# Choosing an ionization window for a hole that changes shape

Remove a 4p electron with $m=0$ from krypton, and the hole left behind starts as two lobes along $z$. Spin-orbit coupling then moves it towards a ring around $z$ and back, with period $T=6.2$ fs. Suppose an experiment needs the hole to be clearly flattened at $T/2$, with twice as much density per solid angle at the equator as at the poles. How widely may the removal times be spread?

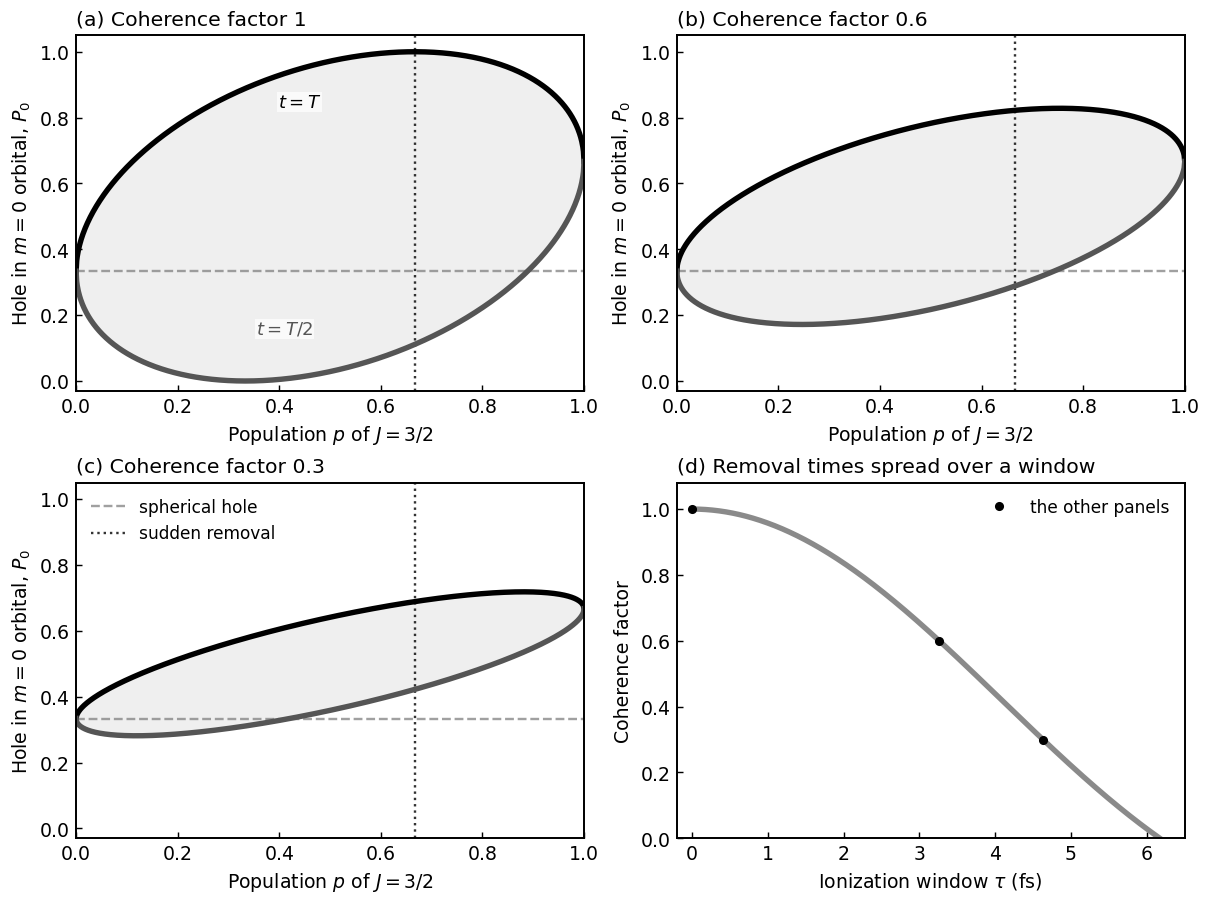

Let $P_0$ be the probability that the hole is in the $m=0$ orbital. In this model, where all 4p orbitals share one radial function, the equator-to-pole density ratio is $(1-P_0)/(2P_0)$. It equals 1 on the dashed line, so the hole is flattened wherever the dark grey curve, $t=T/2$, runs below that line. A ratio of 2 requires $P_0=0.2$.

Sudden removal fixes the population of the $J=3/2$ level at $p=2/3$, the dotted line. Follow that line down to the dark grey curve in panels (a), (b) and (c). The target of 0.2 is met in only one of them, so the coherence factor $f$ must lie between the values of two neighbouring panels. Along the dotted line the lower curve is

$$P_0(T/2)=\frac59-\frac49f,$$

and setting this equal to 0.2 gives $f=0.8$. Panel (d) turns this into a time. For individually sudden removals spread evenly over a window $\tau$, with no other loss of coherence, the curve passes 0.8 at about 2.2 fs. **Choose a window no longer than this.**

If it is enough for the hole just to reach the spherical shape, the same equation with $P_0=1/3$ gives $f=0.5$, and panel (d) shows how much longer the window may then be.

Both values assume that only $m=0$ electrons are removed. A real pulse also takes some with $m=\pm1$, whose holes partly fill in the minimum of $P_0$, so the 2.2 fs design must then be tightened.

When coherence cannot be improved, the population is the other setting. The oscillating term is largest at $p=1/2$ whatever the coherence, but the midline of the band, $(1+p)/3$, rises with $p$. The flattest hole is a compromise between a large swing and a low midline. As $f$ falls, the swing counts for less, and the lowest point of the dark grey curve moves left from panel (a) to panel (c). At $f=0.3$ a hole with $p=2/3$ never flattens, while one prepared at the minimum in panel (c) still does, though only slightly. Reaching that point takes a preparation other than sudden removal of an $m=0$ electron: one that puts most of the population in the upper level, $J=1/2$, yet keeps some coherence with the lower.